# Why does a two-tap equaliser reopen the eye of an RC-limited differential bus?

## Question

I am modelling a low-swing differential bus for a 90 nm node. Each pair is driven to a differential voltage of $+A$ for a one and $-A$ for a zero, with $A=$ 100 mV. I treat the wire as a single pole with an assumed time constant $\tau=$ 400 ps, and the receiver samples at the end of each bit. It needs at least 30 mV of the correct sign.

With bit time $T$ and $a=e^{-T/\tau}$, I want to establish two claims:

1. Without equalisation, the worst-case relative eye is $1-2a$, so it closes at $T=\tau\ln 2$.
2. A transmitter with taps $(1,-a)/(1+a)$, which respects the same peak voltage, removes the intersymbol interference at the sampling instants and leaves an eye of $(1-a)/(1+a)$.

The second claim puzzles me. The equaliser reduces the drive whenever a bit repeats, yet the eye gets larger. Can this be derived in two separate ways, so that I can see which assumptions matter? I would also like to know what it means at bit times of 500 ps and 250 ps.

## Answer

Both claims hold for your model. The short explanation is that the worst bit is a lone one after a long run of zeros. The equaliser stops the run of zeros from pulling the wire all the way down to $-A$, so the lone one has less distance to cover.

The first derivation below adds up the effects of all past bits. The second follows the wire voltage from one bit boundary to the next and never forms that sum.

### The model and the definition of the eye

Let each line of the pair have series resistance $R$, capacitance $C$ to ground and capacitance $C_c$ to its partner. With drive voltages $u_\pm$ and far-end voltages $v_\pm$, current balance gives

$$
(C+C_c)\dot v_+-C_c\dot v_-=\frac{u_+-v_+}{R},\qquad
(C+C_c)\dot v_--C_c\dot v_+=\frac{u_--v_-}{R}.
$$

Subtract the second equation from the first and write $v=v_+-v_-$, $u=u_+-u_-$:

$$
\tau\,\dot v=u-v,\qquad \tau=R\,(C+2C_c).
$$

The partner capacitance counts twice because the two lines move in opposite directions.

Bit $k$ has the sign $s_k=\pm1$ and occupies the interval $(k-1)T<t<kT$. During it the driver holds $u=A x_k$, with $\lvert x_k\rvert\le 1$. Without equalisation, $x_k=s_k$. The receiver samples $y_k=v(kT)/A$.

Let $p$ be the lowest sample that any data sequence can give for a one, and let $q$ be the highest sample for a zero. The relative eye is

$$
E=\frac{p-q}{2}.
$$

It equals 1 when the wire settles fully in every bit. A value of zero or less means that no fixed threshold separates the two symbols with a margin in the worst case. For the linear transmitters considered here, reversing all bits reverses all samples, so $q=-p$ and $E=p$. The voltage margin about a zero threshold is then $AE$.

The equalised eye is measured against the same $A$. This convention makes the comparison fair: both transmitters have the same peak voltage.

### Derivation 1: add up the pulses

**Pulse response.** The response of $\tau\dot v=u-v$ to a unit impulse is $e^{-t/\tau}/\tau$ for $t>0$. For a drive that has been running since the distant past,

$$
v(t)=\int_0^\infty \frac{e^{-s/\tau}}{\tau}\,u(t-s)\,ds .
$$

At the sampling time $kT$, the bit sent $n$ places earlier covers delays from $nT$ to $(n+1)T$. Its weight is therefore

$$
h_n=\int_{nT}^{(n+1)T}\frac{e^{-s/\tau}}{\tau}\,ds=a^n-a^{n+1}=(1-a)\,a^n .
$$

The sample is the weighted sum

$$
y_k=\sum_{n=0}^{\infty}h_n\,x_{k-n}.
$$

**Eye without equalisation.** Set $x_k=s_k$ and let the current bit be a one. It contributes $h_0=1-a$. The earlier bits can have any signs, and their contribution is lowest when all of them are zeros, that is $s_{k-n}=-1$ for $n\ge1$. They then subtract

$$
\sum_{n=1}^{\infty}(1-a)a^n=(1-a)\frac{a}{1-a}=a .
$$

The worst-case eye is

$$
E_{\rm raw}=(1-a)-a=1-2a .
$$

It vanishes when $a=\tfrac12$, which means $e^{-T/\tau}=\tfrac12$ and

$$
T=\tau\ln 2 .
$$

**Finding the taps.** Now let the transmitter combine the current bit with the previous one:

$$
x_k=c_0s_k+c_1s_{k-1}.
$$

Write $g_n$ for the weight of bit $k-n$ in the sample $y_k$. The current bit has the weight $g_0=c_0(1-a)$. For $n\ge1$, each earlier bit enters twice, once through each tap:

$$
g_n=c_0h_n+c_1h_{n-1}=(1-a)\,a^{n-1}\,(c_0a+c_1).
$$

The same bracket appears for every $n\ge1$. The single choice $c_1=-ac_0$ thus removes the interference from all earlier bits at once. This is why two taps are enough: the tail of the pulse is geometric, so one scaled and delayed copy cancels all of it.

**Imposing the peak limit.** With this choice $x_k=c_0(s_k-as_{k-1})$. Its largest magnitude is $\lvert c_0\rvert(1+a)$, reached when the two bits differ. Setting this to 1, with $c_0$ positive so that a one stays positive, gives

$$
c_0=\frac{1}{1+a},\qquad c_1=-\frac{a}{1+a}.
$$

The sample becomes

$$
y_k=\frac{1-a}{1+a}\,s_k ,
$$

so that

$$
E_{\rm eq}=\frac{1-a}{1+a}=\tanh\frac{T}{2\tau}.
$$

This is positive for every $T>0$.

### Derivation 2: follow the wire from one bit to the next

**One-bit map.** Start again from the differential equation. While the driver holds the constant level $Ax_k$, the distance $v-Ax_k$ obeys $\tau\,d(v-Ax_k)/dt=-(v-Ax_k)$. It shrinks by the factor $a$ during one bit, so $y_k-x_k=a(y_{k-1}-x_k)$, or

$$
y_k=a\,y_{k-1}+(1-a)\,x_k .
$$

Everything the wire remembers about earlier bits is contained in the one number $y_{k-1}$.

**Eye without equalisation.** With $x_k=\pm1$, the new value is a weighted average of $y_{k-1}$ and $\pm1$. A wire that starts between $-1$ and $+1$ therefore stays there. For a one,

$$
y_k=(1-a)+a\,y_{k-1},
$$

which rises with $y_{k-1}$. The lowest result belongs to the lowest starting point, $y_{k-1}=-1$. The wire has this value when it has been resting on zeros. Hence

$$
E_{\rm raw}=(1-a)-a=1-2a .
$$

The closing condition can be read directly from the motion. A wire resting at $-A$ and driven towards $+A$ follows $v=A(1-2e^{-t/\tau})$, which crosses zero at $t=\tau\ln2$. If the bit ends at that moment, the lone one is sampled at zero.

**Solving for the drive.** Instead of choosing taps and inspecting the output, prescribe the output. Require $y_k=w\,s_k$ for every bit, with one fixed level $w>0$. The one-bit map then fixes the drive:

$$
x_k=\frac{y_k-a\,y_{k-1}}{1-a}=\frac{w}{1-a}\,(s_k-a\,s_{k-1}).
$$

Its largest magnitude is $w(1+a)/(1-a)$, for a change of bit. The limit $\lvert x_k\rvert\le1$ allows at most

$$
w=\frac{1-a}{1+a},\qquad\text{for which}\qquad x_k=\frac{s_k-a\,s_{k-1}}{1+a}.
$$

These are the stated taps and the stated eye. If the wire starts at some other level, the error $e_k=y_k-ws_k$ obeys $e_k=a\,e_{k-1}$, so it fades by the factor $a$ per bit.

**No transmitter with this peak voltage does better.** The same picture gives an upper bound. Allow any waveform with $\lvert u\rvert\le A$, including one that varies within the bit and depends on the whole message. During one bit such a drive can add at most $1-a$ to the decayed value $a\,y_{k-1}$, and can subtract at most $1-a$.

Consider a one that follows a zero. The zero was sampled at or below $q$, so the one reaches at most $aq+(1-a)$. Therefore

$$
p\le a\,q+(1-a).
$$

For a zero that follows a one, the same reasoning gives

$$
q\ge a\,p-(1-a).
$$

Subtracting the second inequality from the first yields $p-q\le -a(p-q)+2(1-a)$, and so

$$
E=\frac{p-q}{2}\le\frac{1-a}{1+a}.
$$

The two-tap equaliser reaches this bound.

### Why less drive gives a larger eye

The equalised driver uses two magnitudes. When the bit changes, it applies the full $\pm A$. When the bit repeats, it applies

$$
\pm A\,\frac{1-a}{1+a}=\pm Aw ,
$$

which is the level the wire already has. During a repeated bit the wire therefore stays still. However long the run of zeros, the next one starts from $-Aw$ and not from $-A$, and it gets the full drive.

The price is paid by the long runs, whose samples fall from nearly $A$ to $Aw$. Since the worst-case eye is set by the weakest sample, this trade is favourable:

$$
E_{\rm eq}-E_{\rm raw}=\frac{1-a}{1+a}-(1-2a)=\frac{2a^2}{1+a}>0 .
$$

### What each route assumes

Both routes share these premises:

- The pair obeys $\tau\dot v=u-v$ with a constant $\tau$. This requires matched lines, a source resistance that is the same at all drive levels, and no coupling to other pairs.
- The transmitter switches its level instantly at the bit boundaries. The upper bound in the second route drops this premise.
- The receiver samples at the bit end, and noise is left out of the eye.
- Every bit sequence may occur, including runs of any length.

**The pulse sum** also assumes:

- *Superposition.* The effect of each bit is computed alone and then added.
- *A drive running since the distant past.* A finite start would add a term that decays as $e^{-t/\tau}$.
- *Freely chosen earlier bits.* This lets every interfering term take its worst sign together. A code that limits run lengths would exclude the all-zero past and raise the unequalised minimum.

The single pole enters this route through the geometric weights $h_n$. The step "current weight minus the sum of the magnitudes of the others" needs just linearity, time invariance and a convergent sum. It carries over to a wire with several poles, where the weights are no longer one geometric series and the two-tap cancellation above does not follow.

**The bit-to-bit map** also assumes:

- *One state variable.* The voltage at the bit boundary must summarise the entire past. With several poles, $y_{k-1}$ alone would not determine $y_k$.
- *A starting value between $-A$ and $+A$* for the unequalised eye, and a starting value of $\pm Aw$, matching the preceding bit, for interference-free samples from the first bit on.
- *Both kinds of transition in the data* for the upper bound.

It needs neither an infinite past nor a sum over pulses. In return for the stricter demand on the state, it shows that the result is the best possible at the given peak voltage.

### Your two bit times

These values follow from your assumed $\tau$ and describe the model bus.

| Quantity | $T=$ 500 ps | $T=$ 250 ps |
|---|---|---|
| $a=e^{-T/\tau}$ | 0.287 | 0.535 |
| Relative eye, no equaliser | 0.427 | −0.0705 |
| Margin, no equaliser (mV) | 42.7 | −7.05 |
| Relative eye, two taps | 0.555 | 0.303 |
| Margin, two taps (mV) | 55.5 | 30.3 |

The unequalised eye closes at $T=\tau\ln2=$ 277 ps, which lies between your two bit times. At the longer one, both transmitters meet the required 30 mV. At the shorter one, the plain transmitter fails and the equalised one passes.

How short can the bit become before each transmitter misses the required margin? The worst-case margin is plotted against the bit time $T$, with $A=$ 100 mV and $\tau=$ 400 ps held fixed. The unequalised curve drops below the required 30 mV between your two bit times, while the two-tap curve is still just above it at the shorter one.

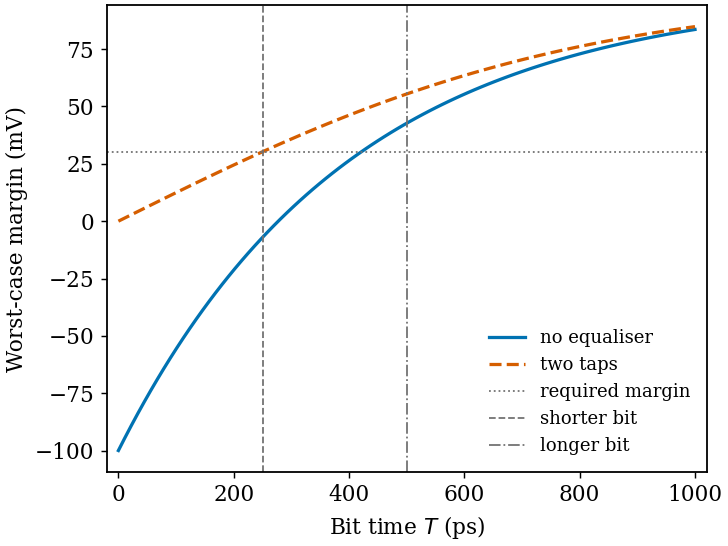

To find the shortest usable bit, let $r$ be the required margin divided by $A$. Solving $1-2a=r$ and $(1-a)/(1+a)=r$ for $T$ gives

$$
T_{\rm raw}=\tau\ln\frac{2}{1-r},\qquad
T_{\rm eq}=\tau\ln\frac{1+r}{1-r}.
$$

For your receiver these are 420 ps and 248 ps.

### If the tap is set wrongly

Suppose the taps are $(1,-b)/(1+b)$ with $0\le b\le1$, so that the peak limit still holds. From the first derivation, the current bit has weight $(1-a)/(1+b)$, and the earlier bits have weights $(1-a)a^{n-1}(a-b)/(1+b)$. Their magnitudes add up to $\lvert a-b\rvert/(1+b)$, so

$$
E(b)=\frac{1-a-\lvert a-b\rvert}{1+b}.
$$

At $b=0$ this returns $1-2a$, and at $b=a$ it returns $(1-a)/(1+a)$. Below $b=a$ the eye is $(1-2a+b)/(1+b)$, whose slope $2a/(1+b)^2$ is positive. Above $b=a$ it is $(1-b)/(1+b)$, which falls. The peak is therefore at $b=a$.

At $T=$ 250 ps, a tap of $b=$ 0.4 in place of 0.535 leaves a margin of 23.5 mV, which is below your receiver's requirement. The tap has to follow $\tau$ and the bit time.

### What happens between the samples

The equaliser removes interference at the bit ends. Inside a bit, the waveform still depends on the previous bit: it is flat after a repeat and moving after a change. For a change from zero to one,

$$
\frac{v(t)}{A}=1-(1+w)\,e^{-t/\tau},
$$

with $t$ counted from the start of the bit. This crosses zero at $t=\tau\ln(1+w)$. Every change starts from the same magnitude $Aw$, so every crossing has the same delay. At $T=$ 250 ps it is 106 ps.

Without equalisation, the crossing delay is $\tau\ln(1-y_{k-1})$. For an open eye, the preceding zero was sampled somewhere between $-1$ and $-(1-2a)$. The delay then varies between $\tau\ln2$ and $\tau\ln(2-2a)$, a spread of

$$
\Delta t=-\tau\ln(1-a).
$$

At $T=$ 500 ps this data-dependent spread is 135 ps. The two taps that remove the interference at the samples also remove this spread of the crossings.